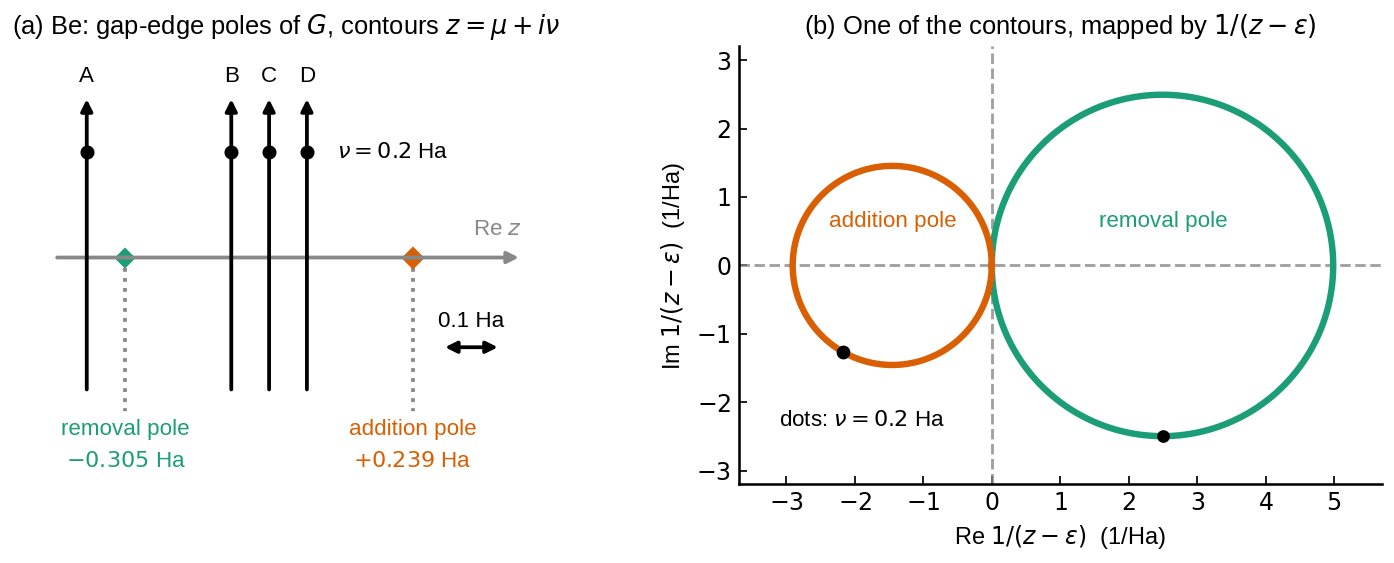

**Panel (b), where the circles touch.** Each circle is the bare factor $1/(z-\varepsilon)$ for one pole $\varepsilon$ of the Green's function $G$, traced along $z=\mu+i\nu$ with $\mu$ fixed. The sign of $\mu-\varepsilon$ decides on which side of the origin it lies. One circle on each side puts $\mu$ between the poles, which excludes contour A.

**Panel (b), dot on the green circle.** It sits at the very bottom, where the real and imaginary parts are equal in size. Since $1/(z-\varepsilon)=1/[(\mu-\varepsilon)+i\nu]$, this happens at $\nu=|\mu-\varepsilon|$. The dot's label therefore gives the distance to the removal pole without any use of the axis scale: $\mu\approx-0.305+0.20=-0.105$ Ha.

**Panel (b), right edge of the green circle.** Here $\nu=0$, and the diameter is $1/|\mu-\varepsilon|$. Read it off and invert it: the dot's distance should come back.

**Panel (b), left edge of the orange circle.** The edge near $-2.9$ Ha$^{-1}$ puts $\mu$ about $1/2.9\approx0.345$ Ha below the addition pole, so $\mu\approx0.239-0.345=-0.106$ Ha. The two poles agree within reading accuracy.

**Panel (a), the arrows inside the gap.** Lay the 0.1 Ha bar twice, end to end, rightwards from the green diamond. The arrow you reach is the mapped contour. Contour C, at midgap, would give equal circles.

**Panel (a), crossings with the real axis.** Moving $\mu$ within the gap resizes the circles but leaves the density matrix unchanged: integrated over $\nu/2\pi$ with the convergence factor $e^{i\nu0^+}$, each removal factor gives 1 and each addition factor 0. What does change is the quadrature. A larger circle means a sharper feature in $\nu$, so C keeps the sharpest one as broad as possible. The pole positions come from full CI for Be in the minimal STO-3G basis and don't describe the real atom.